# One-probabilities in SRAM power-up: response at 358 K

## Statement

A cell powers up to 1 when $m+n>0$. The mismatch $m$ is fixed for each cell and is normally distributed over the array with mean $\mu$ and standard deviation $\sigma_m>0$. The noise $n$ is drawn afresh at each power-up, independently of $m$, from a normal distribution with mean zero and standard deviation $\sigma_n>0$. Let $\Phi$ be the standard normal distribution function and $\varphi$ its density. The fraction of cells whose one-probability is at most $x$ is

$$F(x)=\Phi\!\left(\frac{\sigma_n\Phi^{-1}(x)-\mu}{\sigma_m}\right),\qquad 0<x<1 .$$

Fractions here are probabilities under the mismatch distribution. Two quantities follow from the premises.

**Unsettled fraction.** Call a cell unsettled if its one-probability lies between $q$ and $1-q$, with $0<q<1/2$. With $z=\Phi^{-1}(1-q)$, $s=z\sigma_n/\sigma_m$ and $b=\mu/\sigma_m$, the unsettled fraction is

$$U=\Phi(s-b)+\Phi(s+b)-1=2\varphi(b)\int_0^s e^{-t^2/2}\cosh(bt)\,dt .$$

For small $s$ it becomes

$$U=2s\,\varphi(b)\left[1+\frac{(b^2-1)s^2}{6}+O(s^4)\right].$$

**Mean one-probability.** The expected fraction of ones in a single power-up is

$$M=\Phi\!\left(\frac{\mu}{\sqrt{\sigma_m^2+\sigma_n^2}}\right).$$

## Question

A model array at 358 K has an assumed noise deviation $\sigma_n$ of 3 mV, an assumed mismatch deviation $\sigma_m$ of 30 mV and an assumed mean $\mu$ of 10 mV. The model assumes $\sigma_n\propto\sqrt T$ and a mismatch independent of temperature. The noise at 358 K is therefore 1.09 times that at 300 K. Take $q$ = 0.01, which gives $z$ = 2.33.

How do $U$ and $M$ respond to each of these changes, made separately?

- **A.** The array is cooled to 300 K.
- **B.** An added independent noise source doubles $\sigma_n$ at 358 K.
- **C.** The mean $\mu$ is raised to 30 mV.
- **D.** The mismatch deviation $\sigma_m$ is raised to 45 mV.
- **E.** The step in D is made in a second array, which differs from the first in its mean of 60 mV.

## Prediction by reasoning

A cell is unsettled when its mismatch lies in the band $|m|<z\sigma_n$. Noise sets the width of this band. The mean and the mismatch deviation set the density of cells inside it. To leading order in $s$,

$$U\propto\frac{\sigma_n}{\sigma_m}\,e^{-\mu^2/(2\sigma_m^2)} .$$

**A: $U$ falls.** The band narrows by the factor $\sqrt{T'/T}$, where $T'$ is the new temperature. This factor is 0.915.

**B: $U$ rises.** The band doubles in width. Since $|b|\le1$, $U$ is a concave function of $s$ that starts from zero, so it rises by a factor below 2. The same concavity makes the factor in A larger than $\sqrt{T'/T}$.

**C: $U$ falls.** The centre of the mismatch distribution moves away from the band. The leading factor is $e^{(b^2-b'^2)/2}$, or 0.641, where a prime marks the changed value.

**D: $U$ falls.** The distribution spreads out, and its density near $m=0$ drops. The leading factor is $(\sigma_m/\sigma_m')\,e^{(b^2-b'^2)/2}$, or 0.688.

**E: $U$ rises.** Here the band lies in the tail of the distribution, and spreading brings cells into it. The formula used in D now gives 2.03. The same step in $\sigma_m$ thus has opposite effects in the two arrays.

The curve for a mean of 60 mV rises to a maximum and then declines slightly, while the one for 10 mV falls throughout the range shown. Both give the full $U$ against $\sigma_m$, with $\sigma_n$ held at 3 mV and $q$ at 0.01. The vertical lines mark the step from 30 to 45 mV made in D and E.

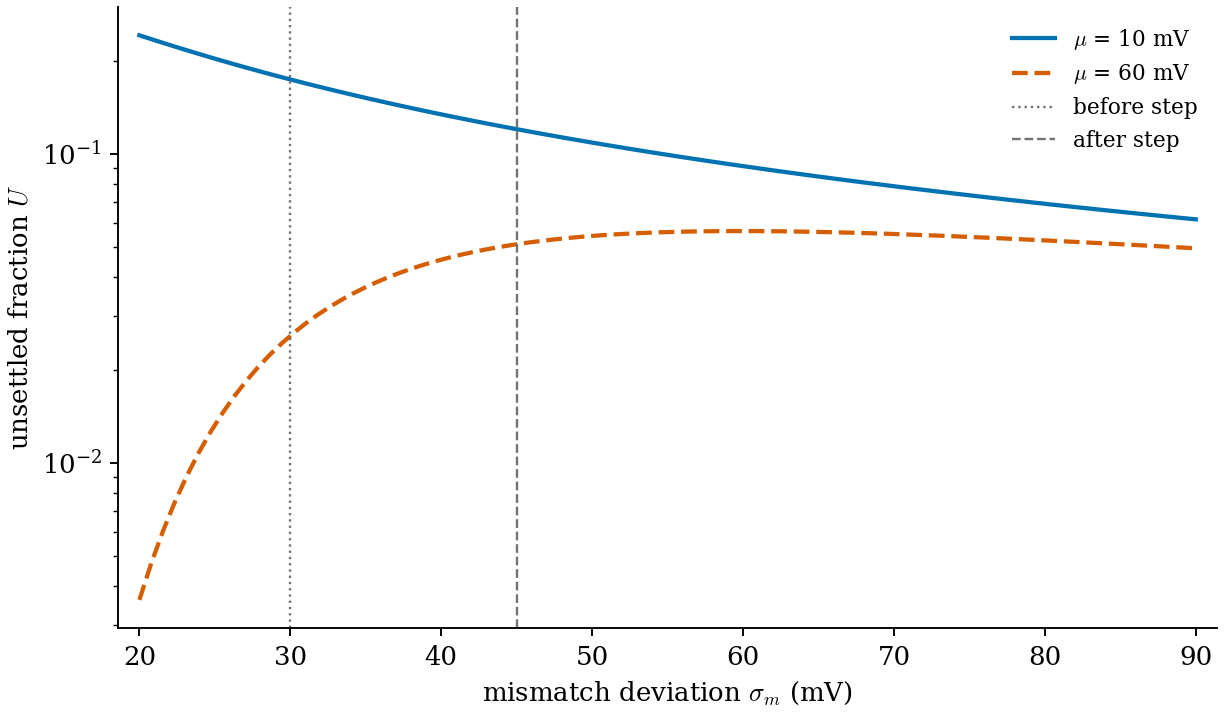

For $M$, the sign follows from the argument of $\Phi$. With $\mu>0$, $M$ rises in A and C and falls in B, D and E. Noise enters this argument through $\sigma_n^2$, added to $\sigma_m^2$. Doubling the noise therefore multiplies the argument by 0.985, while it nearly doubles $U$.

## Prediction by calculation

The full expressions for $U$ and $M$ give the following values. The factors compare $U$ after the change with $U$ before it.

| Case | $U$ | Leading factor | Full factor | $M$ |
|---|---:|---:|---:|---:|
| First array | 0.174 | – | – | 0.62993 |
| A: cooled | 0.160 | 0.915 | 0.917 | 0.63003 |
| B: noise doubled | 0.340 | 2 | 1.95 | 0.62811 |
| C: mean raised | 0.113 | 0.641 | 0.646 | 0.84014 |
| D: mismatch spread raised | 0.120 | 0.688 | 0.690 | 0.58774 |
| Second array | 0.0258 | – | – | 0.97671 |
| E: mismatch spread raised | 0.0510 | 2.03 | 1.98 | 0.90830 |

The signs agree with the reasoning in all five cases.

## Proofs

**Distribution.** For a cell with mismatch $m$, the one-probability is

$$p(m)=P(n>-m)=\Phi(m/\sigma_n).$$

This increases strictly with $m$, so $p(m)\le x$ is equivalent to $m\le\sigma_n\Phi^{-1}(x)$. The normal distribution of $m$ gives this event the probability $F(x)$ stated above.

**Unsettled fraction.** Since $\Phi^{-1}(q)=-z$,

$$U=F(1-q)-F(q)=\Phi(s-b)-\Phi(-s-b).$$

The identity $\Phi(-y)=1-\Phi(y)$ gives the first form of $U$. Differentiation gives

$$\frac{\partial U}{\partial s}=\varphi(s-b)+\varphi(s+b)=2\varphi(b)e^{-s^2/2}\cosh(bs).$$

Integration from $U=0$ at $s=0$ gives the second form. Expanding its integrand as $1+(b^2-1)t^2/2+O(t^4)$ gives the small-$s$ formula.

**Mean one-probability.** The sum $m+n$ is normal with mean $\mu$ and variance $\sigma_m^2+\sigma_n^2$. The probability that it is positive, averaged over cells and noise, is $M$.

**Signs for noise and mean.** The derivative $\partial U/\partial s$ is positive, which proves the signs in A and B. For the mean,

$$\frac{\partial U}{\partial b}=\varphi(s+b)-\varphi(s-b)=-2\varphi(b)e^{-s^2/2}\sinh(bs),$$

which is negative for $b>0$ and proves the sign in C.

**Concavity and mismatch spread.** At fixed $\mu$ and $\sigma_n$, both $s$ and $b$ vary as $1/\sigma_m$. Hence

$$\sigma_m\frac{\partial U}{\partial\sigma_m}=\frac{\partial^2U}{\partial s^2}=2\varphi(b)e^{-s^2/2}\left[b\sinh(bs)-s\cosh(bs)\right].$$

The bracket has the sign of $b\tanh(bs)-s$. If $|b|\le1$ and $s>0$, this is negative, because $b\tanh(bs)\le b^2s\le s$, with the first inequality strict for $b\ne0$ and the second strict for $b=0$. This proves the concavity used in A and B and the sign in D.

For $b>0$, the bracket is positive when

$$\frac{\tanh(bs)}{bs}>\frac1{b^2}.$$

In E, $bs=z\sigma_n\mu/\sigma_m^2$ falls as $\sigma_m$ grows. The left side then rises, since $\tanh y$ is concave for $y\ge0$ and vanishes at $y=0$. Its smallest value, at the start of the step, is 0.934. The right side also rises, and its largest value, at the end, is 0.562. The inequality holds throughout the step, so $U$ rises throughout it.